ORBITAL RELAXATION IN THE ²E LEVEL OF NV⁰: HOW THE T⁵ LAW RESPONDS

QUESTION

A static strain splits the ²E ground level of NV⁰ in diamond into two orbital states a distance D apart. Acoustic phonons carry population between them. The reference condition is T = 20 K and D = 0.04 meV. One condition is then changed at a time:

1. the temperature rises to 30 K;
2. the splitting doubles;
3. ¹³C replaces ¹²C;
4. a local vibration dresses the doublet by a strong Jahn-Teller effect;
5. the crystal is hot, and T doubles from 300 K;
6. two orbital singlets replace the doublet.

In which direction does the relaxation rate move, and by what factor?

MODEL AND CONVENTIONS

The z axis is the trigonal axis. The orbital states are |x⟩ and |y⟩, with σz = |x⟩⟨x| − |y⟩⟨y| and σx = |x⟩⟨y| + |y⟩⟨x|. E is a phonon energy, k the Boltzmann constant, n(E) = 1/(exp(E/kT) − 1).

H₀ = (D/2) σz
V = Ξ [(εxx − εyy) σz + 2εxy σx]

V is the linear coupling to phonon strain of e symmetry at the defect. Spin-orbit coupling, the second e pair (εxz, εyz) and terms quadratic in strain are left out. The phonons are those of an isotropic Debye continuum of density ρ with one speed v for all three branches.

Γ is the decay rate of the population difference towards equilibrium, which is the sum of the upward and downward transition rates.

Phonon spectrum. For a wave vector of length q and direction (nx, ny, nz), a polarisation e enters the two strains through e·p₁ and e·p₂, with p₁ = (nx, −ny, 0) and p₂ = (ny, nx, 0). These vectors are orthogonal, and both have squared length sin²θ, where θ is the angle to z. The branches have equal speed, so the polarisations may be chosen along p₁, along p₂ and normal to both. The first drives σz, the second drives σx, the third drives neither. The squared coupling of a driving mode in a crystal of volume Ω is

λ² = Ξ² ħ q² sin²θ / (2ρΩω), ω = vq.

The mean of sin²θ over directions is 2/3. Summing over q gives, for each of the two sets of modes,

J(E) = Σ λ² δ(E − ħω) = χE³, χ = Ξ² / (6π² ħ³ ρ v⁵).

THE TWO RATES

One phonon. σx flips the orbital state, and energy conservation sets E = D. The upward rate is (2π/ħ) χD³ n(D), the downward rate (2π/ħ) χD³ [n(D) + 1]. Their sum is

Γ₁ = (2π/ħ) χD³ coth(D/2kT) → 4πχD² kT/ħ for kT ≫ D.

Two phonons. Start in the upper state, absorb E₁ and emit E₂ = E₁ + D. One phonon must act through σz, the other through σx.

- Absorption through σz, emission through σx. Absorbing first gives +1/E₁. Emitting first gives (−1)/(D − E₂) = +1/E₁. Sum: 2/E₁.
- Absorption through σx, emission through σz. Both orders give −1/E₂. Sum: −2/E₂.

The two orders add because σz changes sign when the orbital flips. The two cases end in different phonon states, so their rates add. For D → 0 the rate in each direction is

(2π/ħ) ∫ J(E)² n(n + 1) (8/E²) dE.

J² ∝ E⁶ and 1/E² leave E⁴. With x = E/kT, Debye temperature Θ and both directions summed,

Γ₂ = (32π/ħ) χ² (kT)⁵ K(Θ/T), K(X) = ∫₀^X x⁴ eˣ/(eˣ − 1)² dx.

K tends to 4π⁴/15 for T ≪ Θ. This is the T⁵ law. Emission or absorption of a phonon pair confines both energies below D and contributes in proportion to (kT)² D³, which is of relative order (D/kT)³ and is dropped.

Sensitivities for D ≪ kT ≪ kΘ:

Γ₁ ∝ Ξ² ρ⁻¹ v⁻⁵ D² T
Γ₂ ∝ Ξ⁴ ρ⁻² v⁻¹⁰ D⁰ T⁵

REFERENCE VALUES

The model crystal is ¹²C (12 amu per atom) with an assumed density ρ = 3.5 g/cm³ and an assumed coupling Ξ = 1 eV. It is given Θ = 2250 K (compiled value, Råsander 2015). Counting modes fixes the speed:

v = kΘ / [ħ (6π²ρ/m)^(1/3)] = 13.5 km/s, χ = 6.06 eV⁻².

At the reference condition

Γ₁ = 3.19 × 10⁵ s⁻¹, Γ₂ = 2.21 × 10⁶ s⁻¹.

Setting Γ₁ = Γ₂ in the limit D ≪ kT ≪ kΘ gives the crossover

kT* = [15D²/(32π⁴χ)]^(1/4), T* = 12.3 K.

The reference lies above T*, on the Raman side. All rates below belong to this model, since they rest on the assumed Ξ and ρ.

CHANGE 1: T FROM 20 K TO 30 K

Reasoning. Both rates rise. Γ₁ gains one power of T through the phonon number. Γ₂ gains five: a warmer crystal brings more phonons and also opens higher energies, where the coupling is stronger.

Calculation. Γ₁ grows by 1.50, Γ₂ by (T′/T)⁵ = 7.59. The sum grows by

(Γ₁′ + Γ₂′)/(Γ₁ + Γ₂) = 6.83.

This lies below the pure T⁵ factor because the one-phonon part responds more weakly.

CHANGE 2: D FROM 0.04 meV TO 0.08 meV

Reasoning. The one-phonon process uses phonons of energy D. Doubling D raises J(D) eightfold and roughly halves their thermal number, so Γ₁ rises about fourfold. The Raman process uses phonons of energy near kT, far above D, so Γ₂ hardly moves.

Calculation. With t = tanh(D/2kT) at the old splitting,

Γ₁′/Γ₁ = 4(1 + t²) = 4.0005.

For Γ₂ keep D in the Raman integral. With d = D/kT and T ≪ Θ, K is replaced by

K(d) = cosh(d/2) ∫₀^∞ x(x + d)[x² + (x + d)²] / [8 sinh(x/2) sinh((x + d)/2)] dx.

To order d² this is (4π⁴/15) [1 + d²(1/12 + 5/(8π²))]. Doubling D raises Γ₂ by 0.024 percent. With Γ₂ held at its D → 0 value, the sum Γ₁ + Γ₂ grows by a factor 1.38. The crossover moves up by √2, to 17.4 K.

CHANGE 3: ¹³C FOR ¹²C

Premises. Force constants, atomic spacing and Ξ stay fixed. The atomic mass m becomes 13.003 amu.

Reasoning. Heavier atoms slow the sound. Slower sound packs more modes into each energy interval and gives each phonon a shorter wavelength, hence more strain. The higher density works against this, but with one power of ρ against five of v. Both rates rise, Γ₂ more than Γ₁ because it holds χ squared.

Calculation. ρ ∝ m and v ∝ m^(−1/2) give ρv⁵ ∝ m^(−3/2), so χ ∝ m^(3/2). Then

Γ₁′/Γ₁ = (m′/m)^(3/2) = 1.13
Γ₂′/Γ₂ = (m′/m)³ = 1.27.

CHANGE 4: STRONG JAHN-TELLER DRESSING

Premises. The doublet couples linearly and strongly to one local e vibration with amplitude r and angle φ, through −Fr(cos φ σz + sin φ σx) with F > 0. Thermal phonon energies stay small against the gap to the next vibronic level, and leading order in that ratio is kept. The static stress is readjusted so that D is unchanged.

Reasoning. The vibration drags the orbital around all angles φ, so the acoustic strain meets an averaged orbital. Its grip weakens and both rates fall, Γ₂ more strongly because it contains two phonon steps.

Calculation. The lower electronic state is cos(φ/2)|x⟩ + sin(φ/2)|y⟩, with ⟨σz⟩ = cos φ and ⟨σx⟩ = sin φ. It changes sign when φ grows by 2π. The total wave function is single-valued, so the angular factor must change sign too, and its lowest pair is c = cos(φ/2)/√π, s = sin(φ/2)/√π. Within this pair

⟨c|cos φ|c⟩ = 1/2, ⟨s|cos φ|s⟩ = −1/2, ⟨c|sin φ|s⟩ = 1/2.

σz and σx thus keep their form with a factor 1/2, which amounts to Ξ → Ξ/2. Γ₁ falls to 1/4 and Γ₂ to 1/16 of the reference: Γ₁ = 7.97 × 10⁴ s⁻¹, Γ₂ = 1.38 × 10⁵ s⁻¹. The T⁵ exponent stays.

CHANGE 5: T FROM 300 K TO 600 K

Premise. Second order in Ξ is kept, and the Debye spectrum is used up to its cutoff.

Reasoning. Γ₂ rises, but by less than 2⁵. The T⁵ law needs new modes at higher energy as T grows, and the spectrum ends at kΘ. Once every mode is thermally filled, n(n + 1) → (kT/E)² remains and Γ₂ ∝ T². Doubling T then gives 4, the lower bound.

Calculation. For small X, K(X) → X³/3, which turns T⁵K(Θ/T) into Θ³T²/3 and confirms the bound. With the full integral

Γ₂(600 K)/Γ₂(300 K) = 2⁵ K(Θ/600 K)/K(Θ/300 K) = 13.3,

which lies between 4 and 2⁵.

The curves of Γ₁ and Γ₂ cross at T* = 12.3 K, and above it the two-phonon rate is the larger. Both are drawn against temperature for the ¹²C doublet with D = 0.04 meV, Ξ = 1 eV and Θ = 2250 K, together with the T⁵ law continued to all temperatures. At the hot end Γ₂ bends below that law, because the phonon spectrum ends at kΘ.

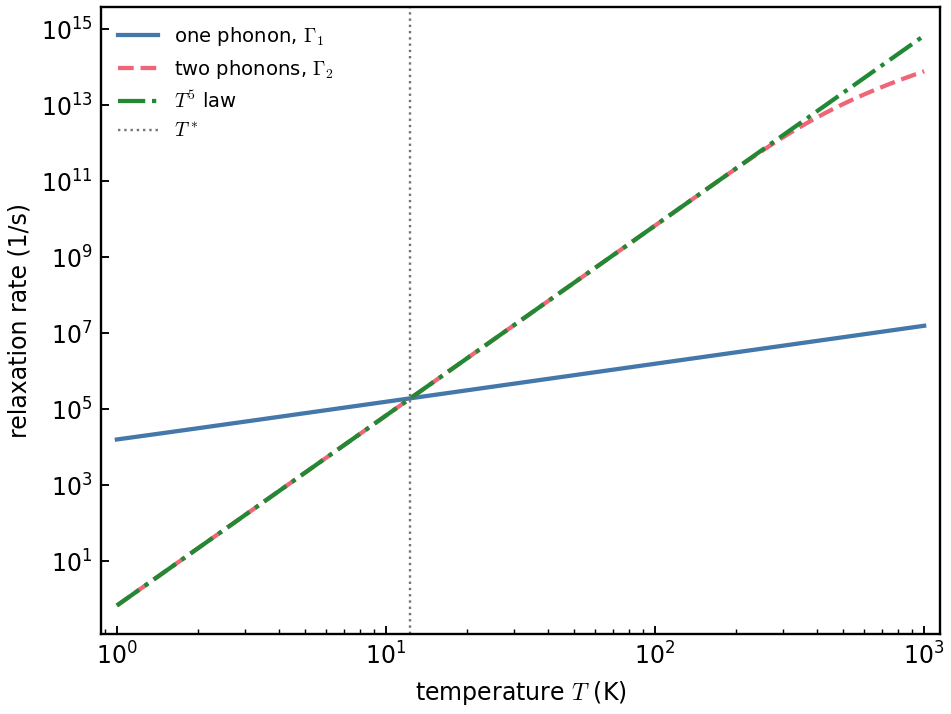

CHANGE 6: TWO SINGLETS IN PLACE OF THE DOUBLET

Premises. States a and b lie close together (D ≪ kT) and have no linear coupling within the pair. Each couples to a third state at an assumed height Δ = 1 eV, through its own set of phonons with the same χE³. Δ exceeds the Debye energy. T is again 20 K.

Reasoning. In the doublet the virtual step costs a phonon energy of order kT. Here it costs Δ. The rate falls by a factor of order (kT/Δ)², and this factor adds two powers of T: the law becomes T⁷.

Calculation. The amplitudes are 1/(E − Δ) for absorption first and −1/(Δ + E) for emission first. They lead to different phonon states, so 8/E² in the Raman integral is replaced by 2/Δ² at leading order in kT/Δ. The integral becomes

∫₀^∞ x⁶ eˣ/(eˣ − 1)² dx = 16π⁶/21,

and the ratio of the rates is

Γ(singlets)/Γ₂ = (5π²/7)(kT/Δ)² = 2.09 × 10⁻⁵.

Warming from 20 K to 30 K multiplies the singlet rate by 17.1, against 7.59 for the doublet. The two extra powers of T come from the energy denominator: Δ is fixed, while the denominator of the degenerate level scales with kT.